# Critical-damping inductances of a transition-edge sensor

A transition-edge sensor couples one thermal and one electrical degree of freedom. Its temperature sets its resistance, the resistance sets the current, and the current heats the sensor. With an inductance $L$ in the bias loop, the linear response has two exponents, and these coincide at two values of $L$. The derivation below finds both values and shows that the smaller one gives critical damping, while the larger one belongs to a growing solution.

## Premises and conventions

1. The sensor has one temperature $T$ and one heat capacity $C$. Power $P_b(T)$ flows from it to a bath of fixed temperature. The thermal conductance is $G=dP_b/dT>0$ at the operating point.
2. The resistance $R(T)$ depends on temperature and not on current, and it rises with temperature.
3. The sensor and the inductance $L>0$ are in series across a constant voltage $V$. The load resistance is zero.
4. The sensor absorbs an external power $P(t)$. Deviations from the steady state are kept to first order.

The energy balance and Kirchhoff's voltage law read

$$
C\frac{dT}{dt}=I^2R(T)-P_b(T)+P,\qquad
L\frac{dI}{dt}=V-IR(T).
$$

A subscript 0 marks steady-state values, except that $R$ without an argument means $R(T_0)$. The steady state satisfies $V=I_0R$ and $P_b(T_0)=I_0^2R+P_0$. The thermal time, the logarithmic temperature sensitivity and the loop gain are defined by

$$
\tau=\frac{C}{G},\qquad
\alpha=\frac{T_0}{R}\left.\frac{dR}{dT}\right|_{T_0},\qquad
g=\frac{\alpha I_0^2R}{GT_0}.
$$

The loop gain is the ratio of $I_0^2\,dR/dT$, the change of Joule power per kelvin at fixed current, to $G$. The case treated here is $g>1$.

## Linear equations

Write $I=I_0+\delta I$, $T=T_0+\delta T$ and $P=P_0+\delta P$. By the definition of $g$, the resistance changes by

$$
\delta R=\left.\frac{dR}{dT}\right|_{T_0}\delta T=\frac{gG}{I_0^2}\,\delta T .
$$

The first-order change of the voltage $IR$ is $R\,\delta I+I_0\,\delta R$. That of the Joule power $I^2R$ is $2I_0R\,\delta I+I_0^2\,\delta R$. After the steady-state terms cancel,

$$
L\frac{d\,\delta I}{dt}=-R\,\delta I-\frac{gG}{I_0}\,\delta T,
$$

$$
C\frac{d\,\delta T}{dt}=2I_0R\,\delta I+(g-1)G\,\delta T+\delta P .
$$

Two scaled quantities remove most of the constants:

$$
u=\frac{G\,\delta T}{I_0R},\qquad x=\frac{R\tau}{L}.
$$

Here $u$ has the dimension of a current, and $x$ is the ratio of the thermal time to the electrical time $L/R$. Multiply the electrical equation by $\tau/L$, and divide the thermal equation by $I_0R$. Since $C=G\tau$, the result is

$$
\tau\frac{d}{dt}\begin{pmatrix}\delta I\\u\end{pmatrix}
=A\begin{pmatrix}\delta I\\u\end{pmatrix}
+\begin{pmatrix}0\\ \delta P/(I_0R)\end{pmatrix},\qquad
A=\begin{pmatrix}-x&-xg\\2&g-1\end{pmatrix}.
$$

## Condition for equal exponents

Without a drive, a solution proportional to $e^{\mu t/\tau}$ requires $\mu$ to be an eigenvalue of $A$. The trace and determinant are

$$
\operatorname{tr}A=g-1-x,
$$

$$
\det A=-x(g-1)+2xg=x(g+1).
$$

The characteristic equation is therefore

$$
\mu^2+(x-g+1)\mu+x(g+1)=0 .
$$

Its discriminant is

$$
\begin{aligned}
D(x)&=(x-g+1)^2-4x(g+1)\\
&=x^2-2(g-1)x+(g-1)^2-4(g+1)x\\
&=x^2-2(1+3g)x+(g-1)^2 .
\end{aligned}
$$

The exponents coincide where $D(x)=0$. To solve this quadratic, factor a difference of squares:

$$
(1+3g)^2-(g-1)^2=(4g)(2g+2)=8g(g+1).
$$

The two roots are

$$
x_\pm=1+3g\pm2\sqrt{2g(g+1)}
=\left(\sqrt{2g}\pm\sqrt{g+1}\right)^2 .
$$

The last form follows by expanding the square. For $g>1$, $\sqrt{2g}>\sqrt{g+1}$, so both roots are positive and distinct. Their product is the constant term of the quadratic, $x_+x_-=(g-1)^2$.

Because $L=R\tau/x$, the larger root gives the smaller inductance. Define $L_-=R\tau/x_+$ and $L_+=R\tau/x_-$. Replacing $1/x_\pm$ by $x_\mp/(g-1)^2$ gives

$$
\boxed{L_\pm=R\tau\,\frac{1+3g\pm2\sqrt{2g(g+1)}}{(g-1)^2}}
$$

The quadratic $D(x)$ has a positive leading coefficient, so it is negative between its roots and positive outside them. The exponents are accordingly complex for $L_-<L<L_+$ and real for $L\le L_-$ or $L\ge L_+$.

## Which inductance gives damping

Equal exponents describe critical damping if they are negative. Their signs follow from the trace and determinant. The determinant $x(g+1)$ is positive, so two real exponents have the same sign, which is the sign of their sum $g-1-x$. For a complex pair, the real part is $(g-1-x)/2$. In both cases the free response decays if and only if $x>g-1$, which means

$$
L<L_s,\qquad L_s=\frac{R\tau}{g-1}.
$$

From the product of the roots,

$$
L_-L_+=\frac{R^2\tau^2}{x_+x_-}=\frac{R^2\tau^2}{(g-1)^2}=L_s^2 .
$$

Thus $L_s$ is the geometric mean of two distinct positive inductances, and $L_-<L_s<L_+$. The lower inductance lies on the decaying side and the upper one on the growing side.

The repeated exponents can be found explicitly. Each equals half the trace. With $g-1=(\sqrt{2g})^2-(\sqrt{g+1})^2$, the value at $L_-$ is

$$
\begin{aligned}
\mu_-&=\frac{g-1-x_+}{2}\\
&=\frac{\left(\sqrt{2g}+\sqrt{g+1}\right)\left(-2\sqrt{g+1}\right)}{2}\\
&=-\left[g+1+\sqrt{2g(g+1)}\right].
\end{aligned}
$$

At $L_+$ the same factoring gives

$$
\mu_+=\frac{g-1-x_-}{2}=\sqrt{2g(g+1)}-(g+1)>0 .
$$

At $L=L_s$ the trace vanishes and $x=g-1$. The exponents are then $\pm i\sqrt{g^2-1}$, and the linear oscillation has constant amplitude. The full classification is:

| Inductance | Exponents | Free linear response |
|---|---|---|
| $0<L<L_-$ | real, negative, unequal | decay without oscillation |
| $L=L_-$ | real, negative, equal | critical damping |
| $L_-<L<L_s$ | complex, negative real part | decaying oscillation |
| $L=L_s$ | imaginary | oscillation of constant amplitude |
| $L_s<L<L_+$ | complex, positive real part | growing oscillation |
| $L=L_+$ | real, positive, equal | growth without oscillation |
| $L>L_+$ | real, positive, unequal | growth without oscillation |

Under the stated premises, $L_-$ is therefore the largest inductance for which the response is both decaying and free of oscillation.

How does the inductance allowed for a decaying response change with the loop gain? The plot shows the three boundaries in units of $R\tau$, and all of them fall as $g$ grows. The free response decays without oscillation below the lowest curve, oscillates with decay up to the middle one and with growth up to the highest, and grows without oscillation above that.

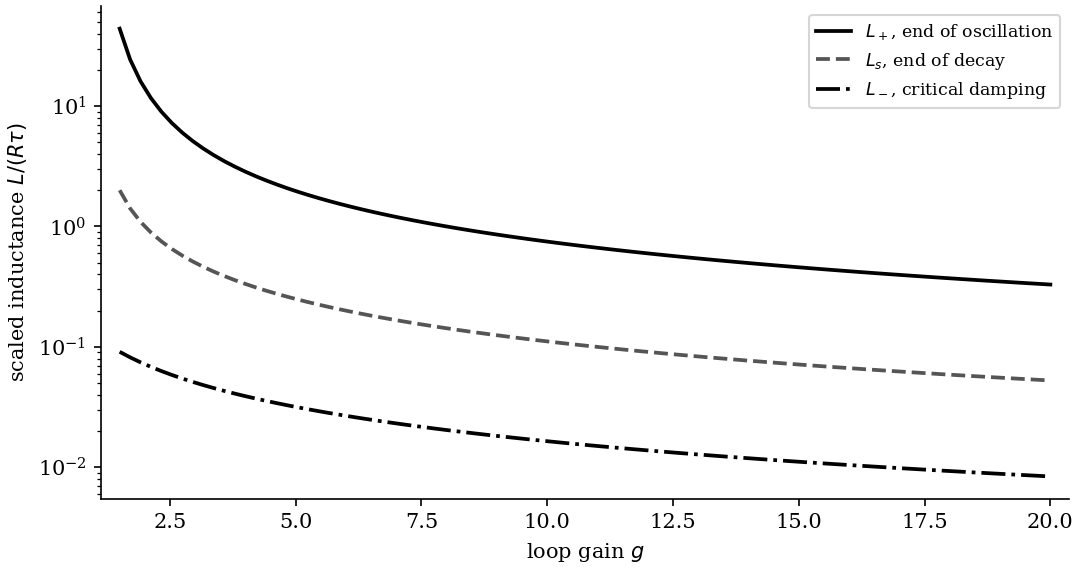

## Pulse response at critical damping

Let $L=L_-$ and define the positive decay rate

$$
\Gamma=-\frac{\mu_-}{\tau}=\frac{g+1+\sqrt{2g(g+1)}}{\tau}.
$$

The matrix $N=A-\mu_-\mathbf 1$ is nonzero, because $A$ has nonzero off-diagonal elements. The Cayley–Hamilton theorem gives $N^2=0$ for the repeated eigenvalue. The exponential series in $N$ then stops after its linear term:

$$
e^{At/\tau}=e^{-\Gamma t}\left(\mathbf 1+\frac{t}{\tau}N\right).
$$

Suppose an energy $E$ is absorbed instantaneously at $t=0$, small enough for the linear equations to apply. The inductance keeps the current continuous, so $\delta I(0^+)=0$. The temperature jumps by $E/C$, so $u(0^+)=E/(I_0R\tau)$. The upper right element of $N$ is $-gx_+$, and hence

$$
\delta I(t)=-\frac{g x_+E}{I_0R\tau^2}\,t\,e^{-\Gamma t},\qquad t>0 .
$$

The current falls below its steady value and returns without crossing it. Setting the derivative of $te^{-\Gamma t}$ to zero places the extremum at $t=1/\Gamma$.

The area under the pulse checks the amplitude. The product of the equal exponents is $\Gamma^2\tau^2=x_+(g+1)$, and $\int_0^\infty te^{-\Gamma t}dt=1/\Gamma^2$. Therefore

$$
-I_0R\int_0^\infty\delta I\,dt=\frac{g}{g+1}\,E .
$$

## Frequency response and sampling

For a sinusoidal power, use complex amplitudes with the time factor $e^{i\omega t}$ and write $z=i\omega\tau$. The upper row of the linear system gives $u=-(z+x)\,\delta I/(xg)$. Inserting this in the lower row and multiplying by $-xg$ gives

$$
\left[(z-g+1)(z+x)+2xg\right]\delta I=-\frac{xg}{I_0R}\,\delta P .
$$

Expanding the bracket yields

$$
\frac{\delta I}{\delta P}=-\frac{1}{I_0R}\,
\frac{xg}{z^2+(x-g+1)z+x(g+1)} .
$$

At $L=L_-$ the denominator is $(z+\Gamma\tau)^2$. The magnitude of the response, divided by its value at zero frequency, is then

$$
H_-(\omega)=\frac{1}{1+\omega^2/\Gamma^2}.
$$

In the limit $L\to0$, $x$ tends to infinity and the response becomes $-g/[I_0R(z+g+1)]$. The corresponding ratio is

$$
H_0(\omega)=\frac{1}{\sqrt{1+\omega^2\tau^2/(g+1)^2}} .
$$

A time-multiplexed readout visits $N_r$ rows in turn and spends a time $t_r$ on each. One sensor is sampled at intervals $t_f=N_rt_r$. The sampling is taken as instantaneous. At the times $nt_f$, with integer $n$, cosines of frequencies $f$ and $1/t_f-f$ have equal values, since their phases sum to $2\pi n$. The two frequencies meet at $f_N=1/(2t_f)$, where $\omega_N=\pi/t_f$. Since $H_-$ decreases with frequency, a power component above $f_N$ has a relative current response smaller than $H_-(\omega_N)$.

## Numerical illustration: a bolometer in a time-multiplexed readout

Consider a model bolometer with an aluminium-manganese film as its thermometer. Its assumed parameters are a resistance $R=$ 0.01 Ω, a heat capacity $C=$ 1 pJ/K, a thermal conductance $G=$ 100 pW/K, an operating temperature $T_0=$ 160 mK, a sensitivity $\alpha=$ 100 and a Joule power $I_0^2R=$ 2 pW. The results belong to this model. The readout has 64 rows, each visited for 2 μs.

The thermal time and loop gain are

$$
\tau=\frac CG=10\ \text{ms},\qquad
g=\frac{\alpha I_0^2R}{GT_0}=12.5.
$$

The loop gain exceeds 1, as the derivation requires. The three boundary inductances are:

| Boundary | Inductance (μH) | Meaning |
|---|---:|---|
| $L_-$ | 1.33 | critical damping |
| $L_s$ | 8.70 | end of decay |
| $L_+$ | 56.9 | end of oscillation, with growth |

The total inductance of the bias loop, including the readout coil and wiring, must therefore equal 1.33 μH for critical damping. The decay rate is then $\Gamma=$ 3190 s⁻¹, and the pulse reaches its extremum after $1/\Gamma=$ 0.314 ms.

The sampling interval is $t_f=$ 128 μs, so 2.45 intervals fit into the time $1/\Gamma$. At $f_N=$ 3910 Hz the relative response is

$$
H_-(\omega_N)=0.0166,\qquad H_0(\omega_N)=0.0549.
$$

In this model, the critical inductance reduces the response at $f_N$ by a factor of 3.31 compared with the limit of zero inductance, while the free response still decays without oscillation.